# Residual step in self-stopping copper polishing: a two-site model

## Problem

A patterned copper film carries a step of initial height $h_0$ = 300 nm. Raised ("up") areas cover the fraction $\rho$ = 0.4 of the surface, and recessed ("down") areas cover the rest. The film is polished at a mean pressure $P_0$ = 15 kPa in a slurry with a strong inhibitor. Use the following premises.

**Wafer.** The wafer is rigid and has two sites, u and d, with area fractions $\rho$ and $1-\rho$, where $0<\rho<1$. Their heights $z_u$ and $z_d$ are measured toward the pad, and the step is $h=z_u-z_d\ge 0$. Removal lowers the heights and leaves $\rho$ unchanged.

**Pad.** The pad is an elastic foundation: independent linear springs, of stiffness $k$ per unit area, on a rigid backing parallel to the wafer. The springs push but do not pull. If $w$ is the height at which the uncompressed pad face would lie, the pressure on site $i$ is

$$P_i=k\max(z_i-w,\,0). \tag{1}$$

At each instant $w$ takes the value at which the pad carries the applied load.

**Slurry.** The inhibitor film is represented by a threshold pressure $P_{th}$. At constant sliding speed,

$$-\frac{dz_i}{dt}=R(P_i),\qquad R(P)=K\max(P-P_{th},\,0). \tag{2}$$

Take the assumed values $k$ = 0.2 kPa/nm, $P_{th}$ = 20 kPa and $K$ = 0.5 nm/(s kPa). All numerical results belong to this model.

(a) Find the two pressures as functions of $h$.

(b) For $P_0<P_{th}<P_0/\rho$, find the step at which removal stops and the condition for it to start.

(c) Solve for $h(t)$.

(d) Evaluate the solution, including the time needed to come within 5 nm of the residual step. Treat also an initial step of 30 nm.

(e) Examine thresholds outside the interval of part (b).

(f) Compare the result with the general statement for any two-level layout and any threshold law.

## Solution

### (a) Pressures

The load balance is

$$\rho P_u+(1-\rho)P_d=P_0. \tag{3}$$

While the pad touches both sites, Eq. (1) gives $P_u-P_d=kh$. Solving this together with Eq. (3),

$$P_u=P_0+(1-\rho)kh,\qquad P_d=P_0-\rho kh. \tag{4}$$

The down pressure reaches zero at the contact height

$$h_c=\frac{P_0}{\rho k}. \tag{5}$$

For $h>h_c$ the pad is clear of the down site, so $P_d=0$ and $P_u=P_0/\rho$. The two regimes combine into

$$P_u(h)=\min\!\left[P_0+(1-\rho)kh,\ \frac{P_0}{\rho}\right]. \tag{6}$$

Thus $P_u$ rises from $P_0$ on a flat surface to a ceiling $P_0/\rho$, while $P_d\le P_0$ at every step height.

### (b) Stopping and starting

Since $P_d\le P_0<P_{th}$, the down site is not polished. The step therefore obeys

$$\frac{dh}{dt}=-R\big(P_u(h)\big). \tag{7}$$

The threshold lies strictly between the smallest and largest values of $P_u$, so the rising branch of Eq. (6) crosses it once. Setting $P_0+(1-\rho)kh=P_{th}$ gives

$$\boxed{h_{stop}=\frac{P_{th}-P_0}{(1-\rho)k}} \tag{8}$$

This step is positive because $P_{th}>P_0$. It lies in the regime of contact with both sites, as the use of Eq. (4) requires, because

$$h_c-h_{stop}=\frac{P_0/\rho-P_{th}}{(1-\rho)k}>0. \tag{9}$$

By Eq. (6), $P_u>P_{th}$ is equivalent to $h>h_{stop}$. Hence **the up site starts polishing if and only if $h_0>h_{stop}$**. A smaller or equal step stays at its initial height.

### (c) Time dependence

**Stage 1, $h>h_c$.** The up site carries the whole load, and the step falls at a constant rate:

$$h(t)=h_0-vt,\qquad v=K\left(\frac{P_0}{\rho}-P_{th}\right). \tag{10}$$

The pad touches the down site at $t_1=(h_0-h_c)/v$.

**Stage 2, $h_{stop}<h\le h_c$.** Equations (4) and (8) give $P_u-P_{th}=(1-\rho)k(h-h_{stop})$, so Eq. (7) becomes

$$\frac{dh}{dt}=-\frac{h-h_{stop}}{\tau},\qquad \tau=\frac{1}{K(1-\rho)k}. \tag{11}$$

With $h(t_1)=h_c$, the solution is

$$h(t)=h_{stop}+(h_c-h_{stop})\,e^{-(t-t_1)/\tau}. \tag{12}$$

Equation (9) gives $(h_c-h_{stop})/\tau=v$, so the rate is continuous at $t_1$. If $h_{stop}<h_0\le h_c$, stage 1 is absent, and Eq. (12) holds with $t_1=0$ and $h_0$ in place of $h_c$.

The step approaches $h_{stop}$ asymptotically. For $h_0>h_c$ it comes within a distance $\delta<h_c-h_{stop}$ of that value at

$$t_\delta=t_1+\tau\ln\frac{h_c-h_{stop}}{\delta}. \tag{13}$$

### (d) Numbers

The ceiling is $P_0/\rho$ = 37.5 kPa, so the threshold lies in the required interval. The two characteristic heights are $h_c$ = 187.5 nm and $h_{stop}$ = **41.7 nm**. Since $h_0>h_c$, both stages occur, with $v$ = 8.75 nm/s, $t_1$ = 12.9 s and $\tau$ = 16.7 s.

| Instant | $t$ (s) | $h$ (nm) | $P_u$ (kPa) | $P_d$ (kPa) | $-dh/dt$ (nm/s) |
|---|---|---|---|---|---|
| Start | 0 | 300.0 | 37.5 | 0 | 8.75 |
| $t_1$ | 12.9 | 187.5 | 37.5 | 0 | 8.75 |
| $t_1+\tau$ | 29.5 | 95.3 | 26.4 | 7.4 | 3.22 |
| $t_1+3\tau$ | 62.9 | 48.9 | 20.9 | 11.1 | 0.44 |
| Limit | $\infty$ | 41.7 | 20.0 | 11.7 | 0 |

For $\delta$ = 5 nm, Eq. (13) gives $t_\delta$ = 69.1 s. In the limit the up site has lost 258 nm of copper and the down site none. Removal stops because the shrinking step transfers load to the down site until the up pressure has fallen to the threshold.

An initial step of 30 nm lies below $h_{stop}$. It produces $P_u$ = 18.6 kPa, which is less than $P_{th}$, and remains unchanged.

### (e) Outside the interval

**Low threshold, $P_{th}\le P_0$.** For every $h>0$, both $P_u>P_{th}$ and $P_u>P_d$ hold. Equation (2) then gives $dh/dt=-[R(P_u)-R(P_d)]<0$. This rate is continuous in $h$ and vanishes at $h=0$, so the step tends to zero.

**High threshold, $P_{th}\ge P_0/\rho$.** The up pressure cannot exceed the threshold, and no step is polished, whatever its height. With the present pressures this happens for $\rho\ge P_0/P_{th}$ = 0.750.

For example, at $\rho$ = 0.8 the ceiling is 18.75 kPa, and the step stays at 300 nm. Formal use of Eq. (8) would give 125 nm. At that height Eq. (4) would require $P_d$ = −5.0 kPa, a tension that Eq. (1) excludes.

### (f) Comparison with the general statement

**Statement.** Let a rigid surface with two levels, in any layout of up fraction $\rho$, be polished on the pad of Eq. (1). Let $R(P)$ be zero for $P\le P_{th}$, and continuous and positive for $P>P_{th}$. If $P_0<P_{th}<P_0/\rho$, the final step is

$$h_\infty=\min(h_0,\,h_{stop}). \tag{14}$$

**Layout.** By Eq. (1), the pressure at a point depends on its own height and on the common value $w$. Points of equal height therefore polish at equal rates, and the surface keeps two levels. Averaging the pressure over the area gives Eq. (3). Every such layout thus reduces to the two-site model, whatever its line widths.

**Removal law.** Equations (3) to (9) use the threshold property of $R$ and not its linear form. For $h_0>h_{stop}$, the time to reach a step $h>h_{stop}$ is

$$t(h)=\int_h^{h_0}\frac{dh'}{R\big(P_u(h')\big)}. \tag{15}$$

The denominator is continuous and positive on this closed interval, so the time is finite. The step therefore passes every level between $h_0$ and $h_{stop}$. It cannot fall below $h_{stop}$, since the rate is zero there, and for the same reason a step $h_0\le h_{stop}$ does not change. This proves Eq. (14).

**Check with a second law.** Take $R=KP$ above the threshold and zero otherwise, with the same $K$. Stage 1 proceeds at the rate $KP_0/\rho$. In stage 2, Eq. (4) gives $dP_u/dt=-P_u/\tau$, so $P_u$ decays from $P_0/\rho$ and reaches $P_{th}$ at

$$t_{stop}=\frac{\rho(h_0-h_c)}{KP_0}+\tau\ln\frac{P_0}{\rho P_{th}}. \tag{16}$$

Polishing now ends at the finite time 16.5 s, with the same residual step of 41.7 nm. The form of the law above the threshold sets the time course, while $P_{th}-P_0$, $\rho$ and $k$ set the residual step.

The step height $h$ is plotted against time for both removal laws, with $h_0$ = 300 nm, $\rho$ = 0.4, $P_0$ = 15 kPa and the assumed $k$, $K$ and $P_{th}$. Both curves fall linearly until the pad touches the down site at $h_c$ = 187.5 nm, and then slow down. With $R=KP$ the step stops abruptly at $t_{stop}$ = 16.5 s, while with $R=K(P-P_{th})$ it approaches the same $h_{stop}$ = 41.7 nm asymptotically.

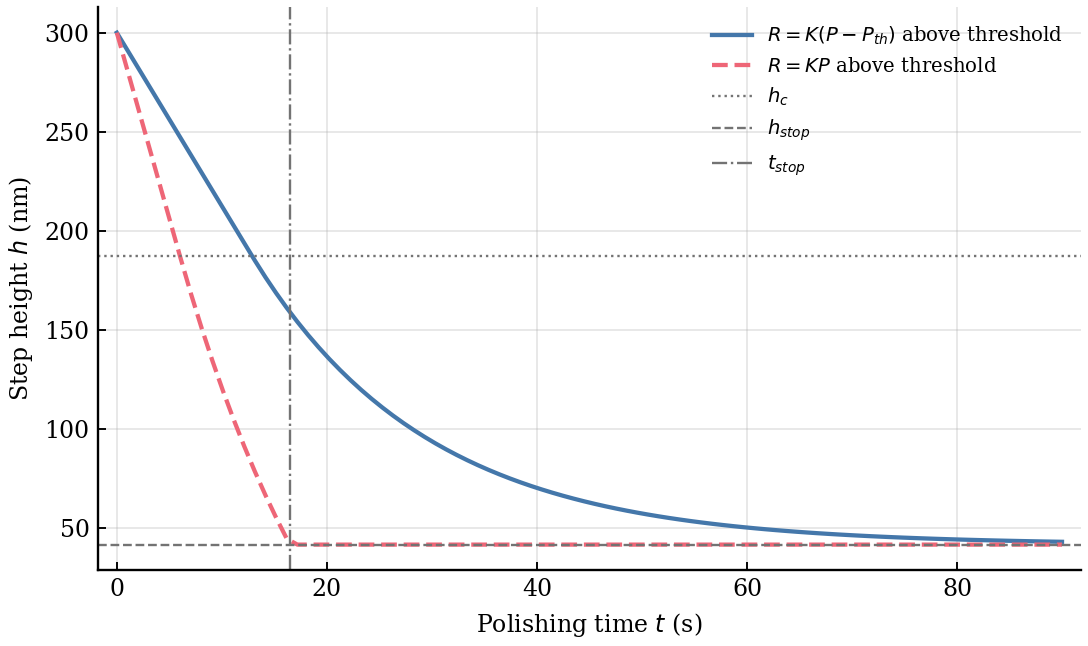

